Dear colleague,

The pressure slope of an inverse susceptibility and the volume strain caused by a polarisation are set by one coefficient. A model with one polar coordinate, one hard oscillator per cell and three normal strains shows this in closed form. I use it here for KTaO$_3$ under hydrostatic pressure.

\textbf{General statement.} Let $X_{ij}$ be the stress, positive in tension, and $P_k$ the dipole moment per unit volume of the stress-free crystal. With summed indices, and with $X_{ij}$ and $X_{ji}$ varied independently, take
\begin{equation}
G=\tfrac12\eta_{kl}P_kP_l-\tfrac12 s_{ijkl}X_{ij}X_{kl}-Q_{ijkl}X_{ij}P_kP_l .
\end{equation}
The field is $E_k=\partial G/\partial P_k$, so the inverse susceptibility at stress $X$ is $\eta_{kl}(X)=\partial^2G/\partial P_k\partial P_l$. Its stress derivative is
\begin{equation}
\frac{\partial\eta_{kl}(X)}{\partial X_{ij}}=-2Q_{ijkl}.
\end{equation}
Hydrostatic pressure means $X_{ij}=-p\,\delta_{ij}$. In a cubic crystal $\eta_{kl}=\eta\,\delta_{kl}$ with $\eta=1/(\varepsilon_0\chi)$, and
\begin{equation}
\frac{d\eta}{dp}=2Q_h,\qquad Q_h=Q_{11}+2Q_{12}.
\end{equation}
If $\chi=C/(T-T_0)$ with $C$ independent of pressure, then $\eta=(T-T_0)/(\varepsilon_0C)$, and therefore
\begin{equation}
\frac{dT_0}{dp}=-2\varepsilon_0CQ_h .
\end{equation}

\textbf{The model.} All cells share one polarisation $P$ along $z$ and the normal strains $x_1,x_2,x_3$. Each cell, of stress-free volume $\Omega$, also has a classical coordinate $v$ whose spring stiffens with $P^2$. The energy per cell is $\Omega w+\tfrac12kv^2(1+\beta P^2)$, with
\begin{equation}
\begin{aligned}
w={}&-\tfrac12\alpha P^2+\tfrac14bP^4-P^2\left[g_{11}x_3+g_{12}(x_1+x_2)\right]\\
&+\tfrac12c_{11}(x_1^2+x_2^2+x_3^2)+c_{12}(x_1x_2+x_2x_3+x_3x_1).
\end{aligned}
\end{equation}
The parameters do not depend on temperature or strain. The number of cells is taken to infinity, so that $P$ and the strains sit at the minimum of the thermodynamic potential.

\textbf{Solution.} The Gaussian integral over $v$ is proportional to $(1+\beta P^2)^{-1/2}$. It adds $(k_BT/2\Omega)\ln(1+\beta P^2)$ to the free energy density, apart from a term without $P$. At fixed normal stresses $X_i$ we then minimise over the strains after subtracting $\sum_iX_ix_i$. The conditions are linear in $x_i$ and give
\begin{equation}
x_3=\sum_js_{3j}X_j+Q_{11}P^2,\qquad
x_{1,2}=\sum_js_{1j,2j}X_j+Q_{12}P^2,
\end{equation}
where $s$ is the inverse of the $3\times3$ stiffness matrix and
\begin{equation}
\begin{aligned}
Q_{11}&=\frac{g_{11}(c_{11}+c_{12})-2g_{12}c_{12}}{(c_{11}-c_{12})(c_{11}+2c_{12})},\\
Q_{12}&=\frac{g_{12}c_{11}-g_{11}c_{12}}{(c_{11}-c_{12})(c_{11}+2c_{12})}.
\end{aligned}
\end{equation}
The combination needed under pressure is simpler:
\begin{equation}
Q_h=\frac{g_{11}+2g_{12}}{c_{11}+2c_{12}} .
\end{equation}
Inserting the strains gives, with $K=g_{11}Q_{11}+2g_{12}Q_{12}$,
\begin{equation}
\begin{aligned}
G={}&-\tfrac12\alpha P^2+\frac{k_BT}{2\Omega}\ln(1+\beta P^2)+\tfrac14(b-2K)P^4\\
&-\tfrac12\sum_{ij}s_{ij}X_iX_j-P^2\left[Q_{11}X_3+Q_{12}(X_1+X_2)\right].
\end{aligned}
\end{equation}
The second derivative at $P=0$ is
\begin{equation}
\eta=\frac{k_BT\beta}{\Omega}-\alpha-2\left[Q_{11}X_3+Q_{12}(X_1+X_2)\right].
\end{equation}
The terms in $P^4$ drop out. For $X_i=-p$ this is a Curie--Weiss law with
\begin{equation}
C=\frac{\Omega}{\varepsilon_0k_B\beta},\qquad
T_0(p)=\frac{\Omega}{k_B\beta}\left(\alpha-2Q_hp\right).
\end{equation}
Since $\Omega/(k_B\beta)=\varepsilon_0C$, the slope of $T_0$ is $-2\varepsilon_0CQ_h$, as in the general statement.

The response belongs to the lowest minimum if $\eta>0$ and $b\ge2K+k_BT\beta^2/\Omega$. This follows from $\ln(1+y)\ge y-y^2/2$ for $y\ge0$, which leaves $G(P)-G(0)\ge\tfrac12\eta P^2$.

\textbf{Numbers.} The compiled lattice constant of KTaO$_3$ is 3.9885 \AA{} at 300 K (Wikipedia), and $\Omega=a^3$. The compiled stiffnesses are $c_{11}=431$ GPa and $c_{12}=103$ GPa (arXiv:2111.11352, temperature not stated). The other parameters are assumed:
\begin{itemize}
\item $\alpha=0.02$, $g_{11}=33$ and $g_{12}=-3.5$, all in GPa\,m$^4$/C$^2$;
\item $\beta=10$ m$^4$/C$^2$ and $b=20$ GPa\,m$^8$/C$^4$.
\end{itemize}
The unit Pa\,m$^4$/C$^2$ equals m/F. The results below are therefore those of the model, not measured properties of KTaO$_3$.

The formulas give $Q_{11}=0.0878$, $Q_{12}=-0.0235$ and $Q_h=0.0408$, all in m$^4$/C$^2$. The Curie constant is 51.9 kK, and
\begin{equation}
\frac{dT_0}{dp}=-37.5\ \mathrm{K/GPa}.
\end{equation}
At $T=300$ K the stability bound on $b$ is 12.7 GPa\,m$^8$/C$^4$, which the assumed $b$ exceeds. The response is then:

\begin{center}
\begin{tabular}{cccc}
$p$ (GPa) & $T_0$ (K) & $\eta$ (GPa\,m$^4$/C$^2$) & $\chi$\\
\hline
0 & $9.19$ & $0.633$ & $178$\\
$1$ & $-28.3$ & $0.714$ & $158$\\
$2$ & $-65.8$ & $0.796$ & $142$
\end{tabular}
\end{center}

The inverse susceptibility rises by $2Q_hp$, and $\chi$ falls. $T_0$ passes through zero at $p=\alpha/(2Q_h)=0.245$ GPa. Above that pressure $\eta$ is positive at every $T>0$, so the unpolarised state of the model is locally stable at all temperatures.

Temperature $T$ is the variable in the plot of $\eta$, with the pressure fixed at 0, 1 and 2 GPa and all other parameters as given above. The three lines are parallel, and pressure only shifts them upwards. The line for $p=0$ crosses zero at 9.19 K, while the other two are still positive where they reach $T=0$.

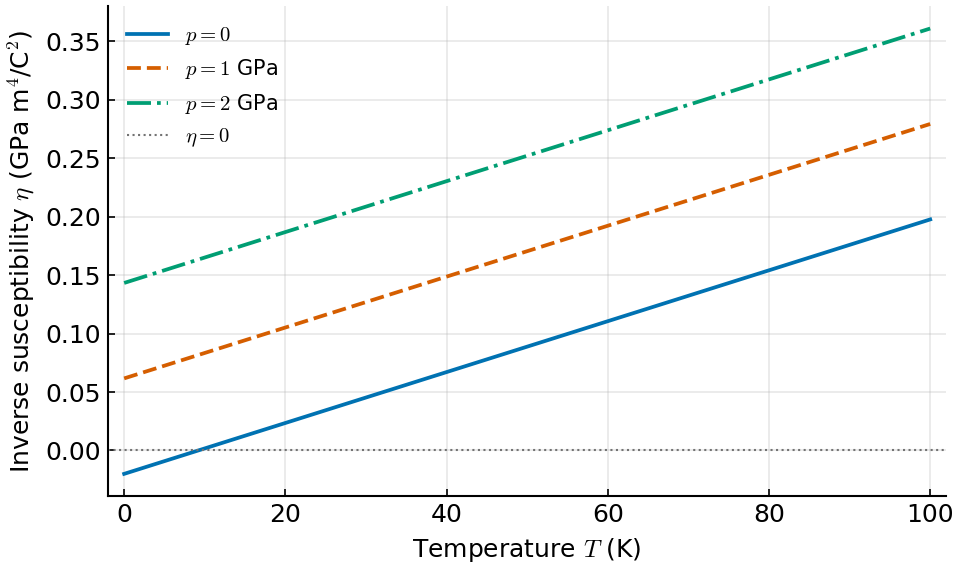

\textbf{Two checks for your data.} First, add the three strains at zero stress. The volume strain is $Q_hP^2$, with the same $Q_h$ that sets the pressure slope. A dilatometer reading at known $P$ thus predicts $d\eta/dp$, sign included: a crystal that expands on polarising has an inverse susceptibility that rises with pressure.

Second, mind the volume to which $\chi$ refers. If you divide the dipole moment by the actual volume $V$ instead of the stress-free volume $V_0$, the inverse susceptibility becomes $\eta'=\eta V/V_0$. To first order in strain $V/V_0=1-p/B$, with $B=(c_{11}+2c_{12})/3$, and so
\begin{equation}
\left.\frac{d\eta'}{dp}\right|_{p=0}=2Q_h-\frac{\eta(p=0)}{B}.
\end{equation}
At 300 K the second term is 3.7\% of the first in the model. The factor $V/V_0$ is positive and does not move the zero of $\eta$. The temperature $T_0(p)$ at which $\eta$ extrapolates to zero is therefore the same with either volume, and its slope gives $Q_h$ without this correction, provided $C$ in $-2\varepsilon_0CQ_h$ is the zero-pressure Curie constant.

With best wishes,\\
your colleague from theory